Attachment rate coefficient of a narrow resonance

For Maxwellian electrons, the rate coefficient for attachment within a narrow energy window is set by three quantities: the energy of the window, the area under the cross-section peak, and the electron temperature. The rate coefficient is

K(T) = √(8/(πm)) · S · E_r · T^(−3/2) · exp(−E_r/T),

and it is largest at T = 2E_r/3. Both statements are derived below, together with the leading effect of a finite peak width. The illustration is a model of the H⁻ peak of water vapour, e + H₂O → H⁻ + OH.

Premises and conventions

• T is the electron temperature in energy units: Boltzmann's constant times the temperature in kelvin. E is the kinetic energy of an electron, v its speed and m its mass, with E = mv²/2.

• The electron velocities follow an isotropic Maxwellian distribution. Attachment does not change its shape.

• The molecules are treated as being at rest. The relative speed in a collision is then v, and the collision energy is E.

• The attachment cross section σ(E) is non-negative and vanishes outside an interval of length W that lies at positive energies.

• The integrated cross section is S = ∫ σ(E) dE, with the dimension area × energy.

• The peak energy is the mean energy of the peak, E_r = (1/S) ∫ E σ(E) dE. For a symmetric peak this is its centre.

• "Narrow" means the limit W → 0 at fixed S, E_r and T.

Step A: from cross section to rate coefficient

An electron of speed v moving through molecules at rest with number density n_g attaches with probability n_g σ v per unit time. Averaging over the electrons and multiplying by their density n_e gives the number of attachments per volume and time:

rate = n_e n_g K,   K = ⟨σ v⟩.

The brackets denote the average over the velocity distribution. K has the dimension volume per time, and the attachment frequency of one electron is ν = n_g K.

Step B: the Maxwellian as a distribution over energy

The distribution of velocity vectors, normalised to one, is

f(v) = (m/(2πT))^(3/2) · exp(−mv²/(2T)).

A spherical shell in velocity space has the volume 4πv² dv. The fraction of electrons with speed between v and v + dv is therefore 4πv² f(v) dv. Let F(E) dE be the same fraction expressed in energy. From E = mv²/2 follows dE = mv dv, so

F(E) = 4πv² f(v) · dv/dE = (4πv/m) f(v).

Insert v = √(2E/m):

F(E) = (4π/m) · √(2E/m) · (m/(2πT))^(3/2) · exp(−E/T).

The powers of m cancel. The numerical factor is 4π√2/(2π)^(3/2) = 2/√π. This leaves

F(E) = (2/√π) · T^(−3/2) · √E · exp(−E/T).

Two integrals fix its normalisation and its mean. With E = Tx,

∫₀^∞ F dE = (2/√π) ∫₀^∞ x^(1/2) e^(−x) dx = (2/√π) · Γ(3/2) = 1,

∫₀^∞ E F dE = (2T/√π) ∫₀^∞ x^(3/2) e^(−x) dx = (2T/√π) · Γ(5/2) = 3T/2.

The values used are Γ(3/2) = √π/2 and Γ(5/2) = 3√π/4.

Step C: the rate integral

Writing the average of σv over energy gives

K = ∫₀^∞ σ(E) · √(2E/m) · F(E) dE.

The speed contributes one factor √E and the distribution contributes another. Their product is E. The constants combine to √(2/m) · 2/√π = √(8/(πm)). Hence

K = √(8/(πm)) · T^(−3/2) · ∫₀^∞ σ(E) g(E) dE,   g(E) = E exp(−E/T).

This expression holds for any peak width. The function g weights each part of the peak.

Step D: the narrow peak

Since σ is non-negative and g is continuous, the mean value theorem for integrals applies. There is an energy E* inside the interval that contains the peak such that

∫ σ(E) g(E) dE = g(E*) ∫ σ(E) dE = S g(E*).

The mean energy E_r lies in the same interval, so |E* − E_r| ≤ W. As W → 0, E* tends to E_r, and continuity gives g(E*) → g(E_r) = E_r exp(−E_r/T). Therefore

K(T) = √(8/(πm)) · S · E_r · T^(−3/2) · exp(−E_r/T).

The limit depends on the peak through S and E_r; its detailed shape has dropped out.

The result can also be written with the mean electron speed v̄ = √(8T/(πm)):

K = v̄ · (S/T) · (E_r/T) · exp(−E_r/T).

The factor S/T is an area and the last two factors are dimensionless, so K has the dimension speed × area, as required.

Step E: the temperature of the maximum

Keep S and E_r fixed and take the logarithm:

ln K = constant − (3/2) ln T − E_r/T.

Its derivative is

d(ln K)/dT = −3/(2T) + E_r/T² = (E_r − 3T/2)/T².

The derivative is positive for T < 2E_r/3 and negative for T > 2E_r/3. K thus rises up to

T_m = 2E_r/3

and falls beyond it, which makes T_m the position of the largest value over all T > 0. Because the mean electron energy is 3T/2, the maximum occurs when the mean electron energy equals the peak energy.

Inserting T_m into K gives its largest value. With T_m^(−3/2) = (3/2)^(3/2) E_r^(−3/2) and E_r/T_m = 3/2,

K_m = √(8/(πm)) · (3/2)^(3/2) · S · E_r^(−1/2) · e^(−3/2)
    = S · √(27/(πmE_r)) · e^(−3/2).

The second line uses 8 · (3/2)³ = 27. At fixed S, the largest rate coefficient decreases with peak energy as E_r^(−1/2).

Step F: temperature dependence around the maximum

Multiplying the derivative in Step E by T gives the local power of T:

d(ln K)/d(ln T) = E_r/T − 3/2.

It is positive below T_m, zero at T_m and negative above it.

Dividing K by K_m removes S and m. With y = T_m/T, the power of T gives y^(3/2), and E_r/T = 3y/2. Hence

K/K_m = y^(3/2) · exp[(3/2)(1 − y)] = [y exp(1 − y)]^(3/2).

The function y exp(1 − y) rises from 0 to 1 as y goes from 0 to 1, and falls back towards 0 as y grows further. Each value of K between 0 and K_m is thus reached at two temperatures, one on either side of T_m. A value of K alone does not fix T; the side of the maximum must also be known.

For K = K_m/2 the two solutions follow from

y exp(1 − y) = (1/2)^(2/3),   T = T_m/y.

Step G: sensitivity to the peak energy

At fixed S and T, the dependence on E_r comes from ln E_r − E_r/T. Therefore

∂(ln K)/∂E_r = 1/E_r − 1/T.

For T < E_r this is negative: moving the peak to higher energy lowers K. At T = T_m the derivative is 1/E_r − 3/(2E_r) = −1/(2E_r). This agrees with K_m ∝ E_r^(−1/2), because K is stationary in T at T_m and the accompanying shift of T_m does not contribute to first order.

Step H: leading effect of the width

Let ε = E − E_r and let w² be the variance of the peak,

w² = (1/S) ∫ ε² σ(E) dE.

Expand the weight g around E_r:

g(E) = g(E_r) + ε g′(E_r) + (ε²/2) g″(E_r) + O(ε³).

Multiply by σ and integrate. The linear term vanishes because E_r is the mean energy of the peak. The derivatives of g are

g′(E) = (1 − E/T) exp(−E/T),

g″(E) = (E/T² − 2/T) exp(−E/T) = g(E) · [1/T² − 2/(E T)].

With K denoting the narrow-peak formula and K_W the rate coefficient of the peak with its width,

K_W = K · {1 + (w²/2) · [1/T² − 2/(E_r T)] + O(W³)}.

The bracket vanishes at T = E_r/2. Below this temperature the leading width correction raises the rate coefficient, and above it the correction lowers it.

The maximum shifts as well. To second order in the width, the logarithm of K_W has the derivative

−3/(2T) + E_r/T² − w²/T³ + w²/(E_r T²).

Set it to zero and multiply by T²:

3T/2 = E_r + w²/E_r − w²/T.

In the last term, which already contains w², T may be replaced by 2E_r/3 at this order. It becomes 3w²/(2E_r), so

T_max = 2E_r/3 − w²/(3E_r) + O(W³).

A finite width thus moves the maximum to a lower temperature at leading order.

A rectangular peak allows a full evaluation. Let σ = σ₀ for |E − E_r| < W/2 and zero elsewhere. Then S = σ₀W and w² = W²/12. With u = W/(2T), the integral of g over the rectangle gives

K_W/K = sinh(u)/u − (T/E_r) · [cosh(u) − sinh(u)/u].

The first term comes from the constant E_r in E = E_r + ε, and the second from ε. For small u, sinh(u)/u = 1 + u²/6 + … and cosh(u) − sinh(u)/u = u²/3 + …, so the ratio becomes 1 + u²/6 − (T/E_r)u²/3. Substituting u² = 3w²/T² recovers the general width correction.

Numerical illustration: a model H⁻ peak of water vapour

The model peak is rectangular, with an assumed centre E_r = 6.5 eV, an assumed height σ₀ = 6 × 10⁻¹⁸ cm² and an assumed full width W = 1 eV. Its integrated cross section is

S = σ₀W = 6.00 × 10⁻¹⁸ cm² eV.

All rate coefficients below belong to this model. Take electrons with T = 3 eV. The exponent is E_r/T = 2.17, and the mean electron speed is v̄ = 1.16 × 10⁶ m/s. The narrow-peak formula gives

K = v̄ · (S/T) · (E_r/T) · exp(−E_r/T) = 5.75 × 10⁻¹¹ cm³/s.

The maximum lies at

T_m = 2E_r/3 = 4.33 eV,   K_m = 6.46 × 10⁻¹¹ cm³/s.

At the chosen temperature K is 89.1 percent of K_m. The local power of T is E_r/T − 3/2 = 0.667, so a small rise in temperature increases K. The half-maximum temperatures are 1.89 eV and 13.6 eV.

The plot below shows the narrow-peak rate coefficient K as a function of T, with E_r = 6.5 eV and S = 6.00 × 10⁻¹⁸ cm² eV held fixed. K rises steeply to its maximum at T_m and falls much more slowly beyond it. The horizontal line at K_m/2 meets the curve at the two half-maximum temperatures, one on either side of T_m.

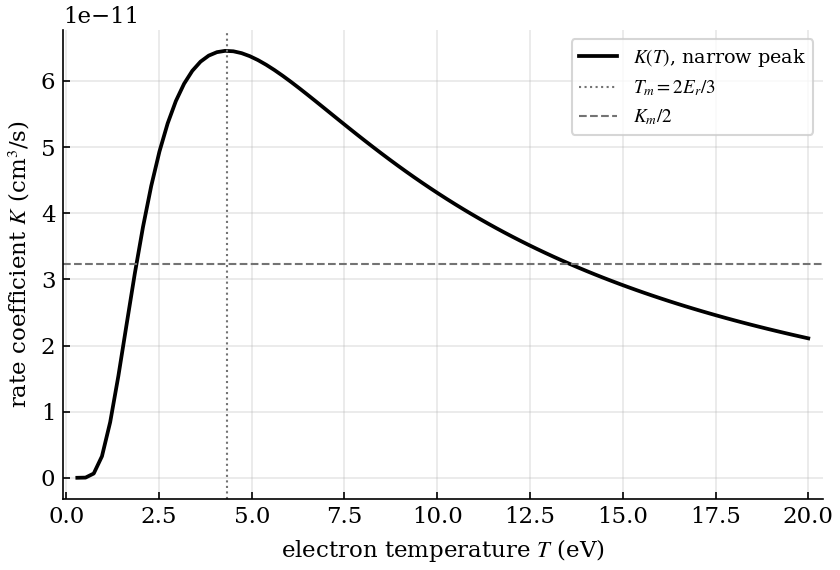

The same formula at other temperatures, with the ratio K_W/K for the rectangular peak:

T = 1 eV:  K = 3.92 × 10⁻¹² cm³/s,  K_W/K = 1.0290
T = 2 eV:  K = 3.58 × 10⁻¹¹ cm³/s,  K_W/K = 1.0040
T = 3 eV:  K = 5.75 × 10⁻¹¹ cm³/s,  K_W/K = 1.0004
T = 6 eV:  K = 6.01 × 10⁻¹¹ cm³/s,  K_W/K = 0.99902
T = 12 eV:  K = 3.65 × 10⁻¹¹ cm³/s,  K_W/K = 0.99922

To leading order, the width lowers the temperature of the maximum by w²/(3E_r) = W²/(36E_r) = 4.27 meV.

The assumed peak energy enters through Step G. At T = 3 eV, raising E_r by 0.1 eV at fixed S lowers K by 1.79 percent to first order.

Finally, let the water vapour be an ideal gas with partial pressure p = 1 Pa and gas temperature 400 K. Its density is p divided by Boltzmann's constant times the gas temperature:

n_g = 1.81 × 10¹⁴ cm⁻³.

At T = 3 eV, the attachment frequency of one electron through the model peak is

ν = n_g K = 1.04 × 10⁴ s⁻¹.